# Escaped charge and the choice of boundary data

Continuum solvation models replace the solvent by a polarizable medium outside a cavity, and the medium's response by charges on the cavity surface. Many people rank these models by how faithfully they treat the medium. On that view, a model that imposes the dielectric boundary condition with water's permittivity, $\varepsilon = 80$, must beat one that replaces the water with a metal. The ranking holds while all the solute charge stays inside the cavity. Electron densities have tails, however, and some of the charge always lies outside.

A small electrostatic model shows what this does. The cavity is a prolate spheroid with semi-axes 3, 3 and 5 bohr. A charge $+1\,e$ sits inside, on the long axis at $z = 1.5$ bohr, and a negative point charge at $z = 7$ bohr stands in for the tail. The reaction potential, meaning the part of the potential due to the solvent, is compared at $z = 3$ bohr with the exact series solution for the same dielectric.

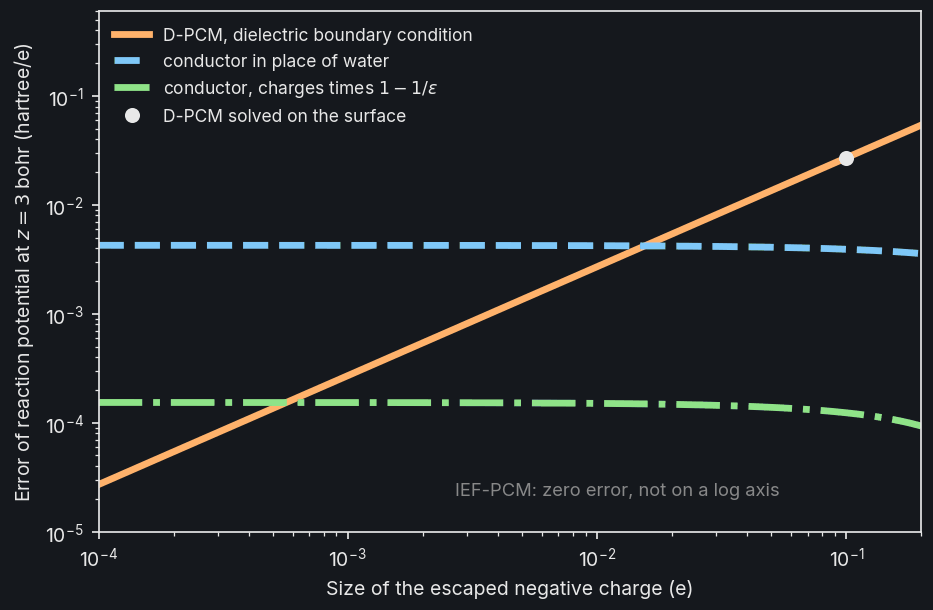

## Where the ranking reverses

At the left edge the orange line, D-PCM, lies below both conductor curves, as expected. It then climbs one decade for each decade of escaped charge, so its error is proportional to that charge. The white marker gives the constant: about 0.027 hartree/e at $0.1\,e$, or 0.27 hartree/e per escaped $e$. The green plateau lies near $1.5\times10^{-4}$ hartree/e, so the two errors are equal at

$$\frac{1.5\times10^{-4}}{0.27}\,e \approx 6\times10^{-4}\,e .$$

For a ten-electron molecule, that is about 6 parts in 100 000 of its electrons. Beyond this point, the scaled metal is the better water. Follow the orange line further to find how much charge must escape before even the unscaled metal wins.

The exact thresholds belong to this geometry and this permittivity; a diffuse tail close to the surface would shift them. The cause of the reversal is more general.

## Field or potential

D-PCM computes its surface charge from the normal component of the solute's vacuum field. By Gauss's law, an outside charge sends no net flux through the closed surface, so the total D-PCM surface charge stays at $-(1-1/\varepsilon)\,e = -0.9875\,e$ however much negative charge is placed outside. Yet the solvent around the escaped charge is polarized too, and screens it almost completely. D-PCM leaves out this volume polarization. Its boundary condition is correct for a dielectric, but the source it is given is incomplete.

The conductor model works from the solute's *potential* on the surface and chooses charges that cancel it there. Inside the cavity, the potential of an outside charge obeys Laplace's equation, so its surface values determine it everywhere within. Cancelling it on the surface therefore cancels it throughout the interior. Real water does nearly the same, which is why the blue and green curves are almost flat: most of their error comes from the charge *inside*, for which a metal responds slightly too strongly.

The vertical gap between those two plateaus shows how much of that excess is removed by multiplying the charges by 0.9875. The factor gives the correct total response to the enclosed charge; what remains is an error in how the response is distributed. The slight droop of both curves at the right is a cancellation: the escaped negative charge contributes an error of opposite sign to that of the positive charge inside.

Nothing here obliges us to give up the dielectric. IEF-PCM keeps the finite permittivity but takes the surface potential as its input. Inside the cavity, its surface charge reproduces the full reaction potential, including the part due to volume polarization, so its error at this point is zero for every escaped charge on the axis. In judging a continuum model, then, ask what it reads from the solute as well as what it assumes about the solvent.